For a symmetric Anderson dot in a wide band, unrestricted Hartree-Fock (UHF) produces a spurious zero-field moment once the repulsion $U$ exceeds $\pi\Gamma$, with $\Gamma$ the resonance half-width. Replace the band by one bath site, with hopping $t$ and two electrons, and the threshold becomes $4t$. The ground state is then exactly solvable, so two mean fields can be ranked by their error in the dot moment $m=\langle n_\uparrow-n_\downarrow\rangle$: UHF, and a spin-averaged field that omits the interaction's spin splitting.

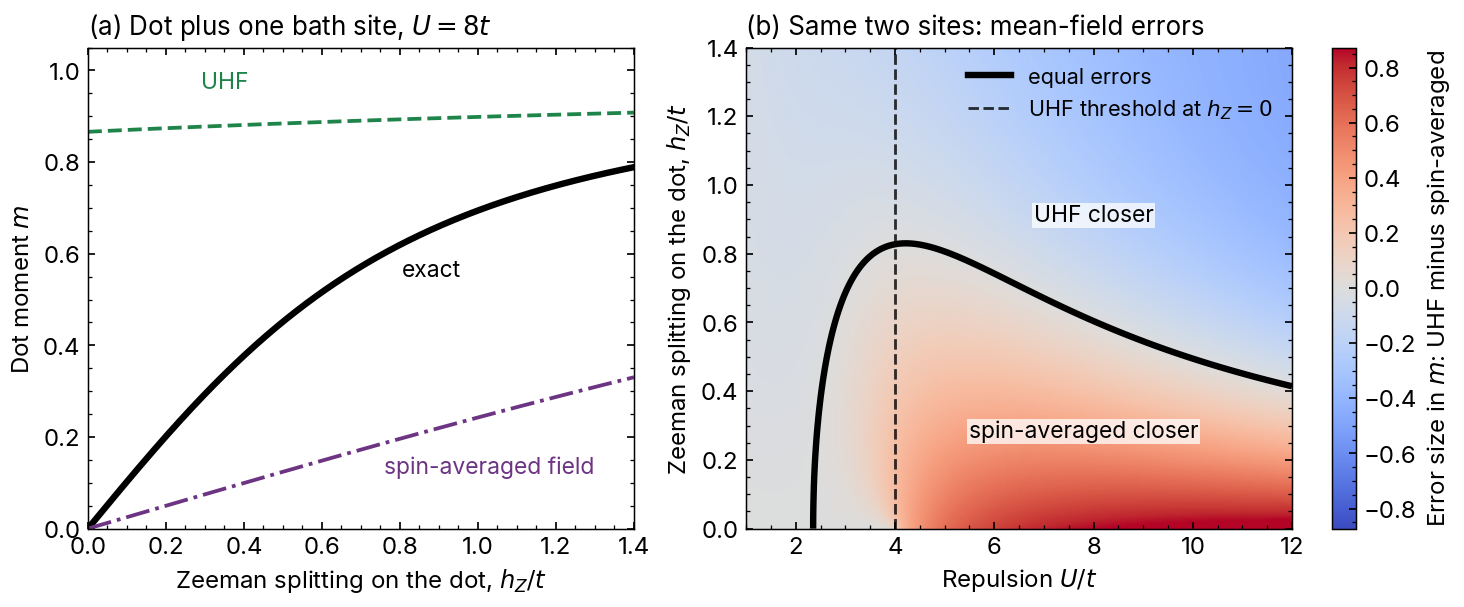

**What carries over.** Each mean field has its own territory. In (a), the lead changes hands where the black curve runs midway between the other two; the boundary in (b) at $U=8t$ marks the same field. The wide-band dot at a similar distance above threshold ($U=1.60$ meV, $\Gamma=0.25$ meV) also has both regimes. The spin-averaged field wins as the Zeeman splitting $h_Z\to0$, but at $h_Z=0.2$ meV the exact moment is 0.70, against 0.79 from UHF and 0.24 from the spin-averaged field.

The foot of the boundary in (b) lies left of the dashed line: UHF loses the weak-field contest before it breaks the symmetry. Its susceptibility, $1/(4t-U)$ below threshold, is already too large. The wide-band form, $1/(\pi\Gamma-U)$, diverges in the same way while the true response stays finite.

**What changes.** The field that polarizes the dot has a different origin. With one bath site it must compete with the singlet-triplet gap, $\sqrt{(U/4)^2+4t^2}-U/4$, which falls from $0.83t$ to $0.61t$ between $U=8t$ and $12t$. Follow the boundary over that interval: it drops by a similar fraction. At large $U$ the gap decays only as $8t^2/U$, whereas the Kondo scale of the wide-band dot decays exponentially in $U/\Gamma$.

The spin-averaged field therefore misses more in the band. At $h_Z=0.2t$ in (a), black over purple is about $0.20/0.05=4$. For the wide-band dot above, the numerical renormalization group gives a weak-field slope of 11.0 per meV, against $1/\pi\Gamma=1.27$ per meV: a factor of 8.7.